Chain decomposition law of dissolved ozone

Ozone dissolved in a rinse or cleaning bath is lost through a radical chain. Hydroxide ions start the chain, ozone itself carries it on, and a scavenger S ends it. For the mechanism and premises listed below, the stationary chain gives

−d[O₃]/dt = k₁ [OH⁻] [O₃] · ( 3 + 4 k₂ [O₃] / (kₛ [S]) ).

The first term in the bracket is ozone loss without any repetition of the chain. The second is the loss due to repetition. This page derives the law from the radical balances, confirms it by counting ozone molecules, states when the stationary treatment is consistent, integrates the law in time, and applies it to ozonated water at pH 7 with trace bicarbonate.

1. Mechanism and conventions

The scavenger is bicarbonate, S = HCO₃⁻. The model has four steps.

Initiation, rate constant k₁:
O₃ + OH⁻ → HO₂• + O₂•⁻

Conversion of a carrier, rate constant kₚ:
O₂•⁻ + O₃ + H⁺ → HO• + 2 O₂

Propagation, rate constant k₂:
HO• + O₃ → HO₂• + O₂

Scavenging, rate constant kₛ:
HO• + HCO₃⁻ → H₂O + CO₃•⁻

The two superoxide forms are linked by the acid-base equilibrium HO₂• ⇌ O₂•⁻ + H⁺. They are counted together as one species, the carrier. Initiation therefore makes two carriers, and propagation makes one.

The conversion step is a net reaction. Its rate is written as kₚ times the carrier concentration times the ozone concentration. The constant kₚ refers to the whole carrier pool at the given pH, so it includes the proportion of the two acid-base forms and the effect of H⁺.

Each rate constant counts reaction events per volume and time. One initiation event thus removes one O₃ and adds two carriers. No stoichiometric factor is hidden in k₁.

The premises are:

(a) The bath is well mixed, closed to gas exchange and at constant temperature. Ozone is lost through the listed steps and no others.

(b) The pH and the scavenger concentration [S] are held constant.

(c) The four steps run in the forward direction, and their rates follow the law of mass action as stated.

(d) The product CO₃•⁻ neither consumes ozone nor forms a carrier or HO•. Reactions between two chain radicals are left out of the model.

(e) The radical concentrations follow the slowly changing ozone concentration in a quasi-stationary way. Section 4 turns this premise into a condition that can be evaluated.

The following short symbols are used:

c = [O₃]
x = concentration of carriers, [HO₂•] + [O₂•⁻]
y = [HO•]
κ = k₁ [OH⁻], the initiation frequency per ozone molecule
σ = kₛ [S], the scavenging frequency per HO• radical
q = k₂ c / σ, the ratio of propagation to scavenging

By premise (b), κ and σ are constants. Both have the unit 1/s, while q is a pure number proportional to c.

2. Derivation from the balances

Carriers are gained twice per initiation and once per propagation. They are lost once per conversion:

dx/dt = 2κc + k₂cy − kₚcx.     (1)

HO• is gained once per conversion and lost by propagation or scavenging:

dy/dt = kₚcx − k₂cy − σy.     (2)

Ozone is lost once in each of the first three steps:

−dc/dt = κc + kₚcx + k₂cy.     (3)

Adding (1) and (2) cancels the conversion and propagation terms, because these steps turn one chain radical into another without changing their number:

d(x + y)/dt = 2κc − σy.     (4)

Initiation is the source of chain radicals, and scavenging is their sink. In the stationary state the left side of (4) is set to zero, which gives

y = 2κc/σ.     (5)

The factor 2 comes from the two carriers made per initiation event.

Setting dx/dt = 0 in (1) gives the rate of conversion:

kₚcx = 2κc + k₂cy.     (6)

Conversion thus handles the two new carriers of each initiation event as well as every carrier remade by propagation. Insert (6) into (3):

−dc/dt = κc + (2κc + k₂cy) + k₂cy
= 3κc + 2k₂cy.     (7)

The propagation rate enters twice. Propagation itself uses one ozone molecule, and the carrier it makes uses another on its way back to HO•.

Now insert y from (5):

2k₂cy = 2k₂c · 2κc/σ = 4κc · k₂c/σ = 4κcq.

Hence

−dc/dt = κc (3 + 4q).     (8)

Restoring the original symbols gives

−d[O₃]/dt = k₁ [OH⁻] [O₃] · ( 3 + 4 k₂ [O₃] / (kₛ [S]) ).

The constant kₚ has dropped out. A smaller kₚ raises the stationary carrier concentration until the conversion rate again meets (6). Explicitly, (5) and (6) give

x = 2κ(k₂c + σ)/(kₚσ).     (9)

The result needs σ > 0. With σ = 0, equation (4) becomes d(x + y)/dt = 2κc, which is positive as long as ozone is present. The radical number then grows, and this mechanism has no stationary state.

3. The same law by counting ozone molecules

The coefficients 3 and 4 can also be found without solving for the radical concentrations. Hold c fixed and follow the consequences of one initiation event.

The event itself consumes one O₃ and makes two carriers. Each carrier consumes one O₃ and becomes HO•. At this point three ozone molecules are gone and two HO• radicals are present.

Each HO• has two competing fates, with frequencies k₂c and σ. The probability that it propagates is

p = k₂c/(k₂c + σ) = q/(1 + q),

and the probability that it is scavenged is 1 − p.

If it propagates, it consumes one O₃ and becomes a carrier. The carrier consumes a second O₃ and becomes HO• again. Adding the propagation step, the acid-base step HO₂• → O₂•⁻ + H⁺ and the conversion step gives the net reaction of one full cycle:

2 O₃ → 3 O₂.

The new HO• faces the same choice with the same probability p. The probability of exactly n cycles before scavenging is therefore pⁿ(1 − p). The mean number of cycles is the sum of the probabilities of completing at least 1, at least 2, at least 3 cycles and so on:

p + p² + p³ + … = p/(1 − p) = q.

So q is the mean number of cycles per HO• radical first produced from an initiation carrier. There are two such radicals per initiation event, and each cycle costs two ozone molecules. The mean ozone consumption per initiation event is

1 + 2 + 2 · 2 · q = 3 + 4q.

Initiation events occur at the rate κc per volume. Multiplication by the mean consumption reproduces (8).

This count also shows what each number means. The 3 is one ozone molecule for initiation plus two for the first conversions. The 4 is two radicals times two ozone molecules per cycle.

4. Condition for the stationary treatment

The time derivatives of x and y were set to zero although c changes. Two questions follow: how fast do the radicals reach their stationary values, and how well do those values satisfy the balances while ozone decays?

For the first question, hold c fixed and write a = kₚc and b = k₂c. Deviations from the stationary values obey the linear parts of (1) and (2). A deviation proportional to exp(λt) requires

λ² + (a + b + σ)λ + aσ = 0.     (10)

The discriminant is

(a + b + σ)² − 4aσ = (a − σ)² + b² + 2b(a + σ),

which is positive. Both roots are real. Their sum is negative and their product positive, so both are negative and the stationary state is stable.

Call the two decay rates r₁ and r₂, with r₁ < r₂. Equation (10) gives r₁ + r₂ = a + b + σ and r₁r₂ = aσ. Since r₂ is smaller than the sum,

r₁ = aσ/r₂ > aσ/(a + b + σ).

The slowest relaxation time 1/r₁ is therefore shorter than

τ(c) = (a + b + σ)/(aσ) = (1 + k₂/kₚ)/σ + 1/(kₚc).     (11)

The relative loss rate of ozone follows from (8):

Γ(c) = −(1/c) dc/dt = κ(3 + 4q).     (12)

The radicals relax much faster than ozone decays if Γτ ≪ 1.

For the second question, add the stationary values (5) and (9) and differentiate with respect to c:

d(x + y)/dc = (2κ/σ)(1 + k₂/kₚ).

With dc/dt = −Γc, the magnitude of the derivative dropped from (4), divided by the source 2κc, is

ε = Γ(1 + k₂/kₚ)/σ.     (13)

Comparison with (11) shows that ε < Γτ. Both x and y increase with c, so their derivatives have the same sign, and neither exceeds the derivative of the sum in magnitude. The derivative dropped from (1) is thus also at most ε times 2κc. The single condition Γτ ≪ 1 covers both the relaxation and the consistency of the stationary balances.

The condition refers to times later than several τ after mixing. If the bath starts without radicals, x = y = 0 in (3), and the first loss rate is κc. It then approaches κc(3 + 4q) as the radical pool fills.

5. Reaction orders

Let φ be the share of ozone loss that comes from repeated cycles:

φ = 4q/(3 + 4q).     (14)

The apparent order in ozone is the logarithmic derivative of the loss rate with respect to c at constant pH and [S]. Since q is proportional to c,

order in ozone = 1 + 4q/(3 + 4q) = 1 + φ.

Since q is inversely proportional to [S], the same differentiation with respect to the scavenger gives

order in scavenger = −φ.

At constant c and [S] the rate is proportional to [OH⁻], so the order in hydroxide is 1.

Two limits follow. For q → 0, scavenging wins before a cycle is completed, and the law becomes

−dc/dt = 3κc.

This limit is first order in ozone and independent of [S]. For q → ∞, the chain term dominates, and

−dc/dt → 4κk₂c²/σ.

This limit is second order in ozone and inversely proportional to [S]. The two terms of the law are equal when 4q = 3, that is, at the concentration

c* = 3kₛ[S]/(4k₂).     (15)

Above c* most of the ozone is lost in repeated cycles. Below it, most is lost in initiation and first conversions.

6. Ozone concentration in time

Let c₀ be the concentration at t = 0, with the radical pool already stationary, and let B = 4k₂/σ. Then 4q = Bc, and (8) reads

dc/dt = −κc(3 + Bc).

Separate the variables and use the partial fractions

1/[c(3 + Bc)] = (1/3) · [1/c − B/(3 + Bc)].

Integration from c₀ to c gives

ln[ c/(3 + Bc) ] − ln[ c₀/(3 + Bc₀) ] = −3κt.

With E = exp(−3κt), this is

c(3 + Bc₀) = c₀E(3 + Bc).

Collect the terms that contain c and solve:

c(t) = 3c₀E / [ 3 + Bc₀(1 − E) ].     (16)

At t = 0, E = 1 and c = c₀, as required.

For the half-life, set c = c₀/2 in the logarithmic form and write q₀ = k₂c₀/σ, so that Bc₀ = 4q₀:

t½ = (1/(3κ)) · ln[ (6 + 4q₀)/(3 + 4q₀) ].     (17)

Because Γ falls as ozone is consumed, t½ is longer than ln 2/Γ(c₀), the value that a first-order decay with the initial relative rate would give.

Premise (b) can be checked against the scavenger consumed by the chain. By (5), scavenging runs at the rate σy = 2κc. Up to the half-life the amount consumed per volume is

Δ[S] = ∫ 2κc dt = ∫ 2 dc/(3 + Bc), with c from c₀/2 to c₀,
= (2/B) · ln[ (3 + 4q₀)/(3 + 2q₀) ].

Since 2/B = kₛ[S]/(2k₂), the consumed fraction is

Δ[S]/[S] = (kₛ/(2k₂)) · ln[ (3 + 4q₀)/(3 + 2q₀) ].     (18)

The argument of the logarithm is smaller than 2. The fraction is therefore smaller than kₛ ln 2/(2k₂), whatever the initial ozone concentration.

7. Illustration: ozonated water at pH 7 with trace bicarbonate

The water contains 20 ppm of ozone by mass, that is, 20 mg per kg of solution. The solution density is assumed to be 1 kg/L, and the mass of an ozone molecule is 48 amu. The pH is held at 7. Concentrations replace activities, so [H⁺] = 10^(−pH) mol/L, and the ionic product of water is assumed to be 10⁻¹⁴ mol²/L².

The remaining parameters are assumed values of the model:

k₁ = 70 L/(mol s)
k₂ = 10⁸ L/(mol s)
kₚ = 10⁹ L/(mol s)
kₛ = 10⁷ L/(mol s)
[S] = 0.1 mmol/L of bicarbonate

The results below are those of this model bath.

The ozone concentration c is varied at pH 7 and [S] = 0.1 mmol/L, with the rate constants above, and the relative loss rate Γ(c) of (12) is plotted together with its two terms, 3κ and 4κq. The terms cross at c* = 7.50 × 10⁻⁶ mol/L, where Γ is twice as large as either. Well below c* the full law levels off at 3κ, and well above it the loss rate follows the chain term, which is proportional to c.

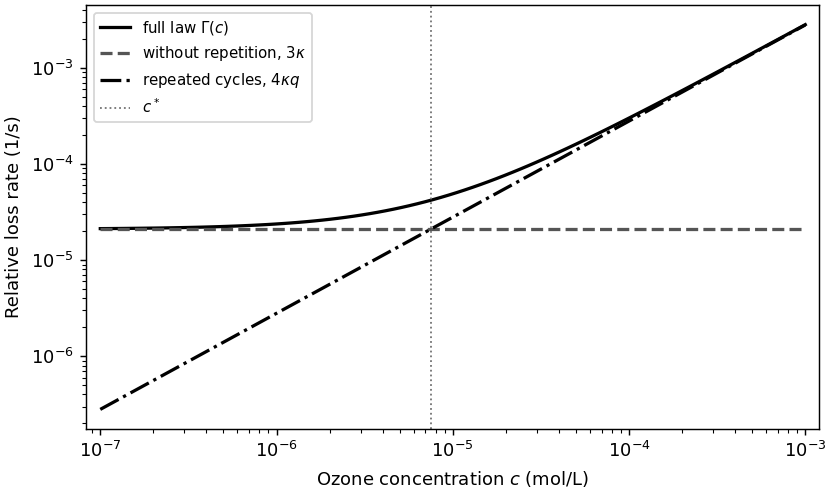

Concentrations and frequencies. The initial ozone concentration is c₀ = 4.17 × 10⁻⁴ mol/L, and [OH⁻] = 1.00 × 10⁻⁷ mol/L. The initiation frequency is κ = 7.00 × 10⁻⁶ 1/s, and the scavenging frequency is σ = 1000 1/s.

Chain. The mean number of cycles is q₀ = k₂c₀/σ = 41.7. One initiation event therefore leads to the loss of 3 + 4q₀ = 170 ozone molecules on average. The share of repeated cycles is φ = 0.982, and the apparent order in ozone is 1.98. The initial concentration lies above c* = 7.50 × 10⁻⁶ mol/L.

Loss rate. The initial relative rate is Γ(c₀) = 0.00119 1/s, and the initial loss is

−d[O₃]/dt = 4.95 × 10⁻⁷ mol/(L s).

The stationary HO• concentration that sustains it is y = 5.83 × 10⁻¹² mol/L.

Half-life. Equation (17) gives t½ = 835 s. A first-order decay at the initial relative rate would give ln 2/Γ(c₀) = 584 s.

Consistency. During the first half-life, Γ is at most Γ(c₀) and τ is at most τ(c₀/2) = 0.00110 s. Their product is 1.31 × 10⁻⁶, which is below 1/1000, so the stationary condition of Section 4 is met. The chain consumes a fraction 0.0338 of the bicarbonate by the half-life, which is below 1/20 and consistent with treating [S] as constant over this period.